\section{Vacancy correlation factor of the diamond lattice}

\subsection{Premises and definition}

A tracer atom that moves by exchange with vacancies does not perform a random walk with independent steps. After each jump the vacancy sits on the site which the tracer has left, and this biases the direction of the next jump. The correlation factor expresses the effect of this bias on the mean square displacement. It is derived here from the following premises.

\begin{enumerate}
\item The crystal is an infinite diamond structure with bond length $d$. Its sites form two face-centred cubic sublattices, A and B. The unit vectors from an A site to its four neighbours are $\mathbf e_1,\dots,\mathbf e_4$, and those from a B site are $-\mathbf e_1,\dots,-\mathbf e_4$. They obey
\begin{equation}
\mathbf e_i\cdot\mathbf e_i=1,\qquad \mathbf e_i\cdot\mathbf e_j=-\tfrac13\ (i\neq j),\qquad \sum_{j=1}^4\mathbf e_j=0 .
\label{eq:tetra}
\end{equation}
\item A vacancy exchanges places with each of its four neighbours at the rate $\omega$, independently of its earlier jumps. The tracer at first has the same exchange rate as the host atoms. There are no other jumps, and the vacancy neither attracts nor repels the tracer.
\item The vacancies are so dilute that they act on the tracer one after another. All tracer jumps caused by one vacancy form an \emph{encounter}. The first jump of an encounter takes each of the four bond directions with probability $1/4$, whatever happened before.
\end{enumerate}

Let $\mathbf R$ be the tracer displacement and $n$ the number of tracer jumps after many encounters. The correlation factor is defined by
\begin{equation}
f_V=\frac{\langle R^2\rangle}{\langle n\rangle d^2}.
\label{eq:def}
\end{equation}
It equals 1 if the directions of different jumps are uncorrelated.

\subsection{Reduction to one mean cosine}

Let $\mathbf s_i$ be the unit vector of the $i$th tracer jump of an encounter, and let the encounter contain $\nu$ jumps. For $i>\nu$ set $\mathbf s_i=0$. Directly after jump $i$ the vacancy is the neighbour of the tracer in the direction $-\mathbf s_i$. Because vacancy jumps are independent of earlier ones, this configuration alone determines the probabilities of all that follows.

The configuration is unchanged by a rotation through $120^\circ$ about the bond between tracer and vacancy. The mean of the next jump vector therefore lies along this bond:
\begin{equation}
\langle \mathbf s_{i+1}\,|\,\mathbf s_1,\dots,\mathbf s_i\rangle=c\,\mathbf s_i .
\label{eq:markov}
\end{equation}
The number $c$ is the same for every jump. Rotations about a site carry its four bonds into each other, and inversion at the midpoint of a bond interchanges the two sublattices while it reverses all vectors. If the encounter has ended, both sides of \eqref{eq:markov} vanish.

Repeated use of \eqref{eq:markov} gives $\langle\mathbf s_i\cdot\mathbf s_{i+k}\rangle=c^k\langle s_i^2\rangle$. Let $P_r$ be the probability that the vacancy causes a further jump. It is shown below that the vacancy can escape for good, so that $P_r<1$. Then $|c|\le P_r<1$, and $\langle\nu\rangle=1/(1-P_r)$ is finite. With $\sum_i\langle s_i^2\rangle=\langle\nu\rangle$, the displacement $\mathbf R_e=d\sum_i\mathbf s_i$ in one encounter has the mean square
\begin{align}
\frac{\langle R_e^2\rangle}{d^2}
&=\sum_i\langle s_i^2\rangle+2\sum_i\sum_{k\ge1}c^k\langle s_i^2\rangle \notag\\
&=\langle\nu\rangle\left(1+\frac{2c}{1-c}\right)
=\langle\nu\rangle\,\frac{1+c}{1-c}.
\label{eq:enc}
\end{align}

The first jump vector of a new encounter has zero mean for any given past, by premise 3 and \eqref{eq:tetra}. By \eqref{eq:markov} the later vectors of that encounter then have zero mean as well. Cross terms between different encounters vanish, and $m$ encounters give $\langle R^2\rangle=m\langle R_e^2\rangle$ and $\langle n\rangle=m\langle\nu\rangle$. Hence
\begin{equation}
f_V=\frac{1+c}{1-c}.
\label{eq:fc}
\end{equation}
Successive jumps within an encounter contribute $c$ per jump to the average of $\cos\theta$, where $\theta$ is the angle between successive jumps, and pairs that straddle two encounters contribute zero. Thus $c$ is the mean cosine between successive tracer jumps.

\subsection{The return of the vacancy}

Let the tracer have just arrived at an A site $O$ from its neighbour $n_1$, where $n_j$ denotes the neighbour in the direction $\mathbf e_j$. The last jump vector was $-\mathbf e_1$, and the vacancy is at $n_1$. Let $p_j$ be the probability that the vacancy returns to $O$ and enters it first from $n_j$. In that event the tracer jumps to $n_j$, with jump vector $\mathbf e_j$. By symmetry $p_2=p_3=p_4$, so
\begin{equation}
c=-\sum_j p_j\,\mathbf e_1\cdot\mathbf e_j=-(p_1-p_2).
\label{eq:cp}
\end{equation}

To find this difference, start the vacancy at an arbitrary site $r\ne O$. Let $P_j(r)$ be the probability that it first enters $O$ from $n_j$, and define
\begin{equation}
h(r)=\sum_jP_j(r)\,\mathbf e_1\cdot\mathbf e_j,\qquad h(O)=0 .
\end{equation}
Then $c=-h(n_1)$. The first step of the vacancy leads to each neighbour with probability $1/4$. If it leads from $n_j$ to $O$, it contributes $\mathbf e_1\cdot\mathbf e_j$. Therefore
\begin{equation}
h(r)=\frac14\sum_{r'\sim r}h(r')+\frac14\sum_j\mathbf e_1\cdot\mathbf e_j\,\delta_{r,n_j},
\label{eq:h}
\end{equation}
where $r'\sim r$ denotes the neighbours of $r$.

This equation was derived for $r\neq O$, but it also holds at $O$. Indeed, $P_j(n_i)$ equals $p_1$ for $i=j$ and $p_2$ otherwise, so that
\begin{equation}
h(n_i)=(p_1-p_2)\,\mathbf e_1\cdot\mathbf e_i+p_2\,\mathbf e_1\cdot\sum_j\mathbf e_j
=h(n_1)\,\mathbf e_1\cdot\mathbf e_i .
\label{eq:shell}
\end{equation}
The sum over $i$ vanishes, in agreement with $h(O)=0$. The site of the tracer thus needs no special treatment in \eqref{eq:h}, and the problem is reduced to a free walk on the perfect lattice.

\subsection{Solution by the lattice Green function}

Let $G(r,r')$ be the mean number of visits to $r'$ by a free vacancy that starts at $r$, with the start counted as a visit if $r=r'$. Its first-step equation is
\begin{equation}
G(r,r')=\delta_{r,r'}+\frac14\sum_{r''\sim r}G(r'',r').
\label{eq:G}
\end{equation}

\emph{Finiteness and decay.} Define
\begin{equation}
\gamma(\mathbf k)=\frac14\sum_j e^{i d\,\mathbf k\cdot\mathbf e_j}.
\end{equation}
Two successive vacancy steps join sites of one sublattice and have the characteristic function $|\gamma|^2$. Summation over the number of step pairs gives, for two sites of one sublattice separated by $\boldsymbol\rho$,
\begin{equation}
G(\boldsymbol\rho)=\int_{\rm BZ}\frac{d^3k}{V_{\rm BZ}}\,
\frac{\cos(\mathbf k\cdot\boldsymbol\rho)}{1-|\gamma(\mathbf k)|^2},
\label{eq:fourier}
\end{equation}
where $V_{\rm BZ}$ is the volume of the Brillouin zone. The denominator vanishes if all four phases in $\gamma$ agree, which within the zone happens at $\mathbf k=0$ alone. There $1-|\gamma|^2=d^2k^2/3+O(k^4)$, and $d^3k/k^2$ is integrable in three dimensions. So $G$ is finite, and by the Riemann--Lebesgue lemma it tends to zero at large separation. For sites on different sublattices, \eqref{eq:G} expresses $G$ as an average of four same-sublattice values, so the same holds.

Finite $G$ means that the vacancy has a nonzero probability of never returning to its starting site. From $O$ its first step leads to one of four equivalent neighbours, so its probability of reaching $O$ from a neighbour is below 1. This proves $P_r<1$.

\emph{Identification of $h$.} By \eqref{eq:G} the function
\begin{equation}
\tilde h(r)=\frac14\sum_j\mathbf e_1\cdot\mathbf e_j\,G(r,n_j)
\label{eq:ht}
\end{equation}
satisfies \eqref{eq:h} at every site. It tends to zero at large distance. So does $h$, since $|h(r)|$ cannot exceed the probability $G(r,O)/G(O,O)$ of reaching $O$ from $r$. The difference $u=h-\tilde h$ then equals the average of its four neighbouring values everywhere and tends to zero. If $u$ were positive somewhere, it would attain a positive maximum. All neighbours of the maximum would share its value, and by continuation so would all sites, which contradicts the decay. The same argument for $-u$ excludes negative values. Hence $h=\tilde h$.

\emph{Evaluation.} Write $G_0$, $G_1$ and $G_2$ for $G$ at equal sites, first neighbours and second neighbours. Symmetry makes all pairs of one kind equivalent. Two different sites $n_i$ and $n_j$ share the neighbour $O$ and are second neighbours, so
\begin{equation}
h(n_1)=\frac14\left(G_0-3\cdot\frac13\,G_2\right)=\frac14(G_0-G_2).
\label{eq:hG}
\end{equation}
The difference follows from \eqref{eq:G} at two sites. For $r=r'=O$ it reads
\begin{equation}
G_0=1+G_1 .
\label{eq:g1}
\end{equation}
For $r=n_1$ and $r'=O$, one neighbour of $r$ is $O$ itself and the other three are second neighbours of $O$:
\begin{equation}
G_1=\frac14(G_0+3G_2).
\label{eq:g2}
\end{equation}
Inserting $G_1=G_0-1$ gives $4G_0-4=G_0+3G_2$, or
\begin{equation}
G_0-G_2=\frac43 .
\label{eq:gdiff}
\end{equation}

The Fourier integral confirms this value. Let $\varphi(\mathbf k)$ be the average of $\cos(\mathbf k\cdot\boldsymbol\rho)$ over the twelve second-neighbour vectors. Multiplying out $|\gamma|^2$ yields $|\gamma|^2=\frac14+\frac34\varphi$, so $1-|\gamma|^2=\frac34(1-\varphi)$. The integrand of $G_0-G_2$, averaged over the twelve vectors, is then the constant $4/3$.

Equations \eqref{eq:hG} and \eqref{eq:gdiff} give $h(n_1)=1/3$. With $c=-h(n_1)$ and \eqref{eq:fc},
\begin{equation}
\boxed{\,c=-\frac13,\qquad f_V=\frac{1-\frac13}{1+\frac13}=\frac12\,}
\label{eq:result}
\end{equation}
The separate return probabilities involve $G_0$ itself, but the correlation factor depends on a difference that the first-step equations fix completely. This is why $f_V$ is a rational number.

\subsection{A periodic crystal of finite size}

The same steps apply to one vacancy in a periodic crystal whose period vectors are $L\ge2$ times the primitive vectors of the face-centred cubic lattice. It has $N=2L^3$ sites and keeps the symmetries used above. The vacancy now returns without end, and $G$ is replaced by a function $g$ with
\begin{equation}
g(r,r')-\frac14\sum_{r''\sim r}g(r'',r')=\delta_{r,r'}-\frac1N .
\end{equation}
The constant $1/N$ drops out of \eqref{eq:ht} because $\sum_j\mathbf e_j=0$. The function $\tilde h$ formed with $g$ also vanishes at $O$. Its difference from $h$ equals the average of its neighbouring values on a finite connected lattice, is therefore constant, and is zero at $O$. In place of \eqref{eq:g1} and \eqref{eq:g2} one has
\begin{equation}
g_0-g_1=1-\frac1N,\qquad g_1-\frac14(g_0+3g_2)=-\frac1N .
\end{equation}
Elimination of $g_1$ gives $g_0-g_2=\frac43(1-2/N)$, and thus
\begin{equation}
c_N=-\frac13\left(1-\frac2N\right),\qquad
f_N=\frac{1+c_N}{1-c_N}=\frac{N+1}{2N-1}.
\label{eq:finite}
\end{equation}
Here $f_N$ is the limit of $\langle R_n^2\rangle/(nd^2)$ for many jumps $n$, where $\mathbf R_n$ is the displacement summed over jumps without folding it back into the period. For $N\to\infty$ it tends to $1/2$.

\subsection{A tracer with its own exchange rate}

An isotope of different mass can exchange with the vacancy at a rate $\omega^*$ that differs from the host rate $\omega$. All other premises are kept, and the crystal is again infinite. The symmetry argument for \eqref{eq:fc} is unaffected, as is \eqref{eq:shell}. Write $H=h(n_1)$. A vacancy at $n_1$ jumps to $O$ with probability $\omega^*/(\omega^*+3\omega)$ and to each other neighbour with probability $\omega/(\omega^*+3\omega)$. Hence
\begin{equation}
(\omega^*+3\omega)H=\omega^*+\omega S,
\label{eq:H}
\end{equation}
where $S$ is the sum of $h$ over the three neighbours of $n_1$ other than $O$.

From any of these three sites the vacancy must pass through one of the $n_j$ before it can reach $O$. The probabilities of first hitting the various $n_j$ involve host exchanges alone. With \eqref{eq:shell} it follows that $S=\kappa H$, where $\kappa$ does not depend on $\omega^*$. Its value is known from the case $\omega^*=\omega$: there $H=1/3$, and $4H=1+\kappa H$ gives $\kappa=1$. Equation \eqref{eq:H} then yields
\begin{equation}
H=\frac{\omega^*}{\omega^*+2\omega},\qquad
f_V^*=\frac{1-H}{1+H}=\frac{\omega}{\omega+\omega^*}.
\label{eq:fstar}
\end{equation}
For equal rates this returns $1/2$. In the periodic crystal the same step gives $\kappa_N=4-3N/(N-2)$ in place of $\kappa=1$.

The correlation factor $f_V^*$ of the infinite crystal is plotted against the rate ratio $\omega^*/\omega$ on a logarithmic axis. It falls from nearly 1 for a tracer that exchanges much more slowly than the host atoms to nearly 0 for one that exchanges much faster, and it passes through $1/2$ at equal rates.

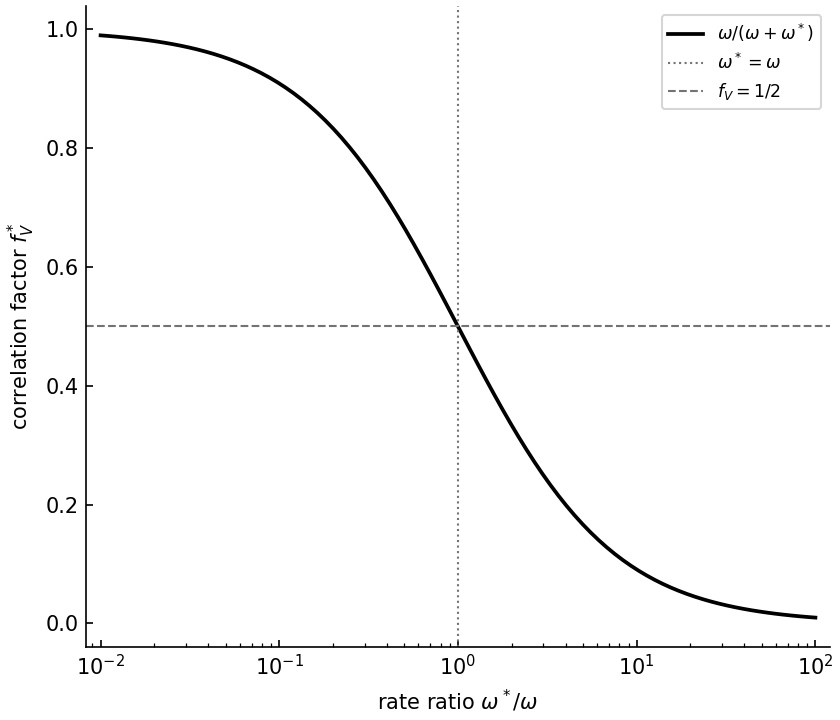

To pass to diffusion coefficients, let encounters begin at a constant mean rate, independently of the displacements, and let their duration be short compared with the observation time $t$. Let $x$ be the probability that a given neighbour site of the tracer is vacant. The tracer then makes $4x\omega^*$ jumps per unit time on average, and \eqref{eq:def} gives
\begin{equation}
D^*=\frac{\langle R^2\rangle}{6t}=\frac{4x\omega^*d^2}{6}\,f_V^*
=\frac{2xd^2}{3}\,\frac{\omega\,\omega^*}{\omega+\omega^*}.
\label{eq:D}
\end{equation}
A tagged host atom has $\omega^*=\omega$ and $D=xd^2\omega/3$. The ratio of the two coefficients obeys
\begin{equation}
\frac{D}{D^*}-1=\frac12\left(\frac{\omega}{\omega^*}-1\right).
\label{eq:iso}
\end{equation}
The relative difference in diffusion is the relative difference in exchange rates multiplied by the factor $1/2$ of \eqref{eq:result}.

\subsection{Numerical illustration: a $^{13}$C tracer in diamond}

Consider a $^{13}$C tracer of mass 13.00335 amu in a model diamond crystal of $^{12}$C atoms of mass 12 amu. Two assumptions complete the model. The exchange rate varies as the inverse square root of the mass of the jumping atom, with all other factors equal, and the bond length has the assumed value $d=$ 0.15 nm.

The rate ratio is $\omega/\omega^*=\sqrt{m_{13}/m_{12}}=$ 1.0410. Equation \eqref{eq:fstar} gives the correlation factor $f_V^*=$ 0.5100 for the $^{13}$C tracer, while a tagged $^{12}$C atom has $f_V=1/2$. The exchange rate of $^{12}$C exceeds that of $^{13}$C by 4.10 percent, but by \eqref{eq:iso} its diffusion coefficient is larger by 2.05 percent.

After a mean number of 10000 tracer jumps, \eqref{eq:def} gives the root-mean-square displacement of the $^{13}$C atom in this model as
\begin{equation}
\sqrt{\langle R^2\rangle}=d\sqrt{f_V^*\langle n\rangle}.
\end{equation}
Its value is 10.7 nm. The same number of jumps in uncorrelated directions would give 15.0 nm.